# Entropy difference and latent heat along the critical curve

I work in SI units with a type-I superconductor shaped as a long cylinder parallel to a uniform applied field $H$. I set the demagnetizing factor to zero, so that $H$ has the same value inside and outside the sample. The internal energy $u$, entropy $s$, Gibbs energy $g$ and heat capacity $c$ are taken per unit volume, and the subscripts $n$ and $s$ mark the normal and superconducting phases. A prime means $d/dT$. My premises are these:

1. The volume is fixed, and the sample is thick compared with the penetration depth. I keep bulk terms and drop surface and interface terms.
2. The superconducting phase expels the flux, $B=\mu_0(H+M)=0$, so its magnetization is $M_s=-H$. The normal phase has $M_n=0$.
3. The transition is reversible and takes place on the critical curve $H=H_c(T)$.
4. $H_c(T)$ is twice continuously differentiable on $0\le T\le T_c$, with $H_c(0)=H_{c0}>0$, $H_c(T_c)=0$ and $H_c'<0$ for $0<T\le T_c$.

I define $\Delta s=s_n-s_s$. The latent heat $L$ is the heat per volume that the sample absorbs on going from the superconducting to the normal phase at constant temperature.

## Problem 1. The Gibbs energies of the two phases

*Find the potential that decides the equilibrium at given $T$ and $H$, and express the zero-field difference between the phases through $H_c$.*

**Solution.** The source that drives a long solenoid around the sample does the work $H\,dB=\mu_0H\,dH+\mu_0H\,dM$ per volume. The first term builds up the energy $\mu_0H^2/2$ that the field has without a sample. It is the same for both phases, and I leave it out of $u$. The first law for reversible changes then reads

$$du=T\,ds+\mu_0H\,dM. \tag{1}$$

At given $T$ and $H$ the stable phase is the one with the lower value of $g=u-Ts-\mu_0HM$, whose differential is

$$dg=-s\,dT-\mu_0M\,dH. \tag{2}$$

I integrate (2) at constant temperature from zero field to $H$, using premise 2:

$$g_s(T,H)=g_s(T,0)+\tfrac12\mu_0H^2,\qquad g_n(T,H)=g_n(T,0). \tag{3}$$

The field raises $g_s$ and leaves $g_n$ unchanged. The phases coexist where the two are equal, and setting $H=H_c$ in (3) gives the condensation energy

$$g_n(T,0)-g_s(T,0)=\tfrac12\mu_0H_c^2(T). \tag{4}$$

The field term in (3) does not contain $T$. By $s=-(\partial g/\partial T)_H$, the entropy of each phase is therefore independent of the field, and I can write $s_n(T)$ and $s_s(T)$ without naming $H$.

## Problem 2. Entropy difference and latent heat

*Find $\Delta s$ and $L$ on the critical curve, fix their sign, and balance the energy of the transition.*

**Solution.** The equality $g_n=g_s$ holds at each point of the curve, so the two potentials change by the same amount in a step $dT$, $dH=H_c'\,dT$ along it. From (2),

$$-s_n\,dT=-s_s\,dT+\mu_0H_cH_c'\,dT,$$

where I have inserted $M_n=0$ and $M_s=-H_c$. Dividing by $dT$ gives the magnetic Clausius–Clapeyron relation

$$\boxed{\;s_n-s_s=-\mu_0H_c\frac{dH_c}{dT}\;} \tag{5}$$

Differentiating (4) with respect to $T$ gives the same expression at zero field, as the field independence of the entropies requires. A reversible change at constant temperature absorbs the heat $T\Delta s$, so

$$\boxed{\;L=-\mu_0TH_c\frac{dH_c}{dT}\;} \tag{6}$$

For $0<T<T_c$ premise 4 has $H_c>0$ and $H_c'<0$, which makes both $\Delta s$ and $L$ positive. The superconducting phase has the lower entropy, and the transition in a field is of first order. The sample takes up heat when the field drives it normal and gives the same heat back on the return.

During the transition the magnetization rises from $-H_c$ to zero at the constant field $H_c$. The work term of (1) therefore contributes $\mu_0H_c^2$, and the internal energy jumps by

$$u_n-u_s=L+\mu_0H_c^2. \tag{7}$$

Here $u_s$ is taken at the field $H_c$, immediately before the transition.

## Problem 3. The two ends of the curve

*Show that $L$ vanishes at $T_c$ and at $T=0$, find how it approaches zero, and find what the third law demands of $H_c(T)$.*

**Solution.** At $T_c$ the critical field is zero and its slope is finite, so (5) and (6) give $\Delta s=0$ and $L=0$. To see what remains of the transition, I form the heat capacities $c=T\,ds/dT$ of the two phases. Differentiating (5) gives

$$c_s-c_n=-T\frac{d\,\Delta s}{dT}=\mu_0T\left[(H_c')^2+H_cH_c''\right]. \tag{8}$$

At $T_c$ the second term drops out, and I obtain Rutgers' formula for the jump,

$$\Delta c\equiv(c_s-c_n)_{T_c}=\mu_0T_c\,[H_c'(T_c)]^2>0. \tag{9}$$

The entropy is continuous while the heat capacity jumps, so the zero-field transition is of second order. Inserting $H_c\simeq H_c'(T_c)(T-T_c)$ into (6) shows that the latent heat goes to zero linearly, $L\simeq\Delta c\,(T_c-T)$.

At the cold end the factor $T$ in (6) makes $L$ vanish, since $H_c$ and $H_c'$ are bounded. The third law, in Nernst's form, adds that the entropy difference between two equilibrium phases tends to zero as $T\to0$. Because $H_{c0}\neq0$, equation (5) then forces

$$\left.\frac{dH_c}{dT}\right|_{T=0}=0. \tag{10}$$

A straight line $H_c=H_{c0}(1-T/T_c)$ is thus excluded: it would leave $\Delta s=\mu_0H_{c0}^2/T_c$ at absolute zero. With (10), the slope near zero is $H_c'=H_c''(0)\,T+o(T)$, and

$$L=-\mu_0H_{c0}H_c''(0)\,T^2+o(T^2).$$

The two ends are tied together by an integral. The right side of (5) is the derivative of $-\mu_0H_c^2/2$, so for any curve that meets premise 4

$$\int_0^{T_c}\frac{L}{T}\,dT=\tfrac12\mu_0H_{c0}^2. \tag{11}$$

## Problem 4. The parabolic critical curve

*Take $H_c=H_{c0}(1-t^2)$ with $t=T/T_c$. Find $\Delta s$ and $L$, and locate their maxima.*

**Solution.** I adopt the parabola as a further premise. Its slope $H_c'=-2H_{c0}t/T_c$ satisfies premise 4 and condition (10). Equations (5) and (6) become

$$\Delta s=\frac{2\mu_0H_{c0}^2}{T_c}\,t\,(1-t^2),\qquad L=2\mu_0H_{c0}^2\,t^2(1-t^2). \tag{12}$$

To find the largest latent heat I complete the square in $t^2$:

$$L=\tfrac12\mu_0H_{c0}^2\left[1-(2t^2-1)^2\right]. \tag{13}$$

The maximum lies at $t=1/\sqrt2$, where $H_c=H_{c0}/2$. Its height is $L_{\max}=\mu_0H_{c0}^2/2$, which by (4) equals the condensation energy at $T=0$.

The entropy difference is stationary where $1-3t^2=0$. It peaks at $t=1/\sqrt3$ with the value $4\mu_0H_{c0}^2/(3\sqrt3\,T_c)$. With $H_c''=-2H_{c0}/T_c^2$, equation (8) gives

$$c_s-c_n=\frac{2\mu_0H_{c0}^2}{T_c}\,t\,(3t^2-1), \tag{14}$$

so the heat capacities cross at the peak of $\Delta s$, and the jump at $T_c$ is $\Delta c=4\mu_0H_{c0}^2/T_c$.

The two maxima are separated because $dL/dT=\Delta s-(c_s-c_n)$. At the crossing of the heat capacities this derivative is still positive, and $L$ goes on rising until $c_s-c_n$ has grown to equal $\Delta s$.

## Problem 5. The transition without a heat supply

*The sample starts in the superconducting phase at $T_i<T_c$ and is thermally insulated. The field is raised reversibly until the sample is normal. Find the final temperature $T_f$ for the parabolic curve.*

**Solution.** I now need the entropies themselves. I model the normal phase by an electronic term and a Debye $T^3$ term,

$$c_n=\gamma T+\beta T^3,\qquad \beta=\frac{12\pi^4}{5}\frac{n_ak_B}{\Theta_D^3}, \tag{15}$$

where $n_a$ is the number density of atoms and $\Theta_D$ the Debye temperature, with the premise $T\ll\Theta_D$. Integrating $c_n/T$ from $s_n(0)=0$ gives $s_n=\gamma T+\beta T^3/3$. Subtracting $\Delta s$ of (12) gives

$$s_s=\left(\gamma-\frac{2\mu_0H_{c0}^2}{T_c^2}\right)T+\left(\frac{\beta}{3}+\frac{2\mu_0H_{c0}^2}{T_c^4}\right)T^3.$$

I assume that the superconducting phase has no entropy term linear in $T$. This fixes $\gamma$ and leaves

$$\gamma=\frac{2\mu_0H_{c0}^2}{T_c^2},\qquad s_s=\left(\frac{\beta}{3}+\frac{\gamma}{T_c^2}\right)T^3. \tag{16}$$

The reversible, insulated process conserves the entropy. Since $s_s$ does not depend on the field, the temperature stays at $T_i$ until $H$ reaches $H_c(T_i)$. From there the two phases coexist and the state moves along the critical curve. The normal volume fraction $x$ obeys

$$s_s(T)+x\,\Delta s(T)=s_s(T_i).$$

As $\Delta s$ is positive and $s_s$ increases with $T$, a fraction $x>0$ requires $T<T_i$: the sample cools. The transition is complete at $x=1$, where $s_n(T_f)=s_s(T_i)$, or

$$\gamma T_f+\frac{\beta}{3}T_f^3=\left(\frac{\beta}{3}+\frac{\gamma}{T_c^2}\right)T_i^3. \tag{17}$$

The left side rises monotonically from zero and exceeds the right side at $T_f=T_i$, so there is a single root between $0$ and $T_i$.

To connect the cooling with the latent heat, I subtract both sides of (17) from $s_n(T_i)$:

$$\int_{T_f}^{T_i}\frac{c_n}{T}\,dT=\frac{L(T_i)}{T_i}. \tag{18}$$

The integrand $\gamma+\beta T^2$ is largest at the upper limit. It follows that $T_i-T_f>L(T_i)/c_n(T_i)$.

## Problem 6. A model of lead at 5 K

*Represent lead by a type-I model with a parabolic critical curve and the assumed parameters $T_c$ = 7 K, $\mu_0H_{c0}$ = 80 mT and $n_a$ = 3 × 10²⁸ m⁻³. For $\Theta_D$ take the compiled value for Pb, 105 K (listed by Wikipedia). At $T$ = 5 K find (a) the entropy difference, the latent heat and the heat absorbed by a sample of 1 cm³, (b) the sensitivity of $L$ to the assumed critical parameters, and (c) the cooling of the insulated sample.*

**Solution.** The numbers below rest on the assumed parameters, so they are results for the model and not measured properties of lead.

(a) The reduced temperature is $t$ = 0.714. I evaluate the parabola and its slope and insert them into (4) to (7):

| Quantity | Value at 5 K |
|---|---|
| Critical field $\mu_0H_c$ | 39.2 mT |
| Slope $\mu_0\,dH_c/dT$ | −16.3 mT/K |
| Condensation energy $\mu_0H_c^2/2$ | 611 J/m³ |
| Entropy difference $s_n-s_s$ | 509 J/(m³ K) |
| Latent heat $L$ | 2.55 kJ/m³ |
| Magnetic work $\mu_0H_c^2$ | 1.22 kJ/m³ |
| Energy jump $u_n-u_s$ | 3.77 kJ/m³ |

Held at 5 K, the sample draws 2.55 mJ from the bath while the field drives it normal. This heat supplies a larger part of the energy jump than the magnetic work does.

The plot below follows the three terms of (7) along the whole parabolic curve for $\mu_0H_{c0}$ = 80 mT, with the working temperature marked at $t$ = 0.714. At $T=0$ the magnetic work supplies the entire energy jump, but it falls steadily with temperature, and the latent heat is the larger part on the approach to $T_c$. The latent heat vanishes at both ends and reaches its maximum of 2.55 kJ/m³ at $t=1/\sqrt2$, close to the working temperature.

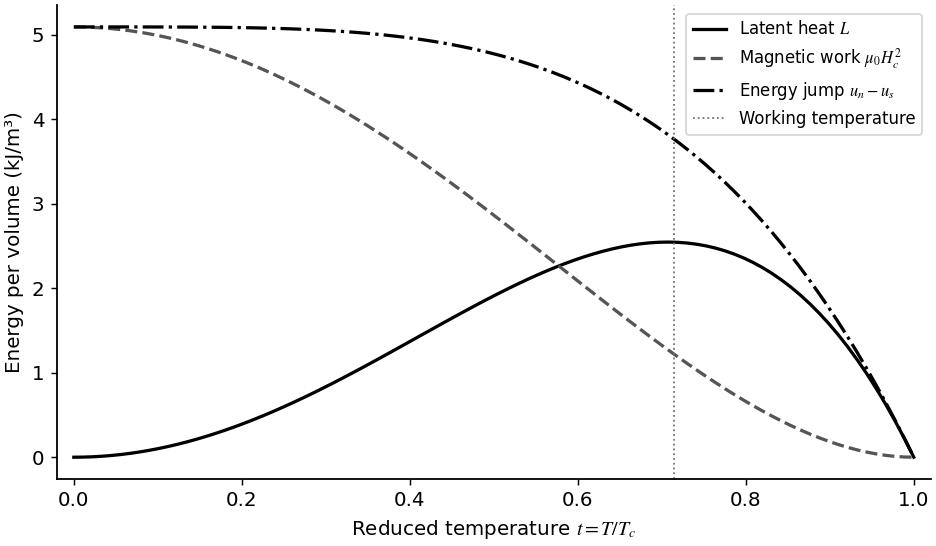

(b) The latent heat of the model peaks at $T_c/\sqrt2$ = 4.95 K. The working temperature lies slightly above this, and (13) gives $L/L_{\max}$ = 0.9996. Logarithmic differentiation of (12) at fixed $T$ gives

$$\frac{\partial\ln L}{\partial\ln H_{c0}}=2,\qquad \frac{\partial\ln L}{\partial\ln T_c}=\frac{4t^2-2}{1-t^2}.$$

The second derivative of this pair has the value 0.083 here. At this temperature, and to first order in the relative changes, $L$ is therefore less than a twentieth as sensitive to $T_c$ as to $H_{c0}$.

(c) Equations (16) and (15) give $\gamma$ = 208 J/(m³ K²) and $\beta$ = 83.6 J/(m³ K⁴). At the starting temperature the normal phase has $c_n$ = 11.5 kJ/(m³ K), so the bound from (18) requires a cooling of more than 0.221 K. Solving (17), I find $T_f$ = 4.77 K, a drop of 0.231 K.

The insulated sample begins to turn normal at $\mu_0H$ = 39.2 mT and finishes at $\mu_0H_c(T_f)$ = 42.9 mT. The sample in contact with the bath makes the whole transition at 39.2 mT and 5 K, gaining the entropy 509 J/(m³ K) and absorbing the latent heat $L$ = 2.55 kJ/m³.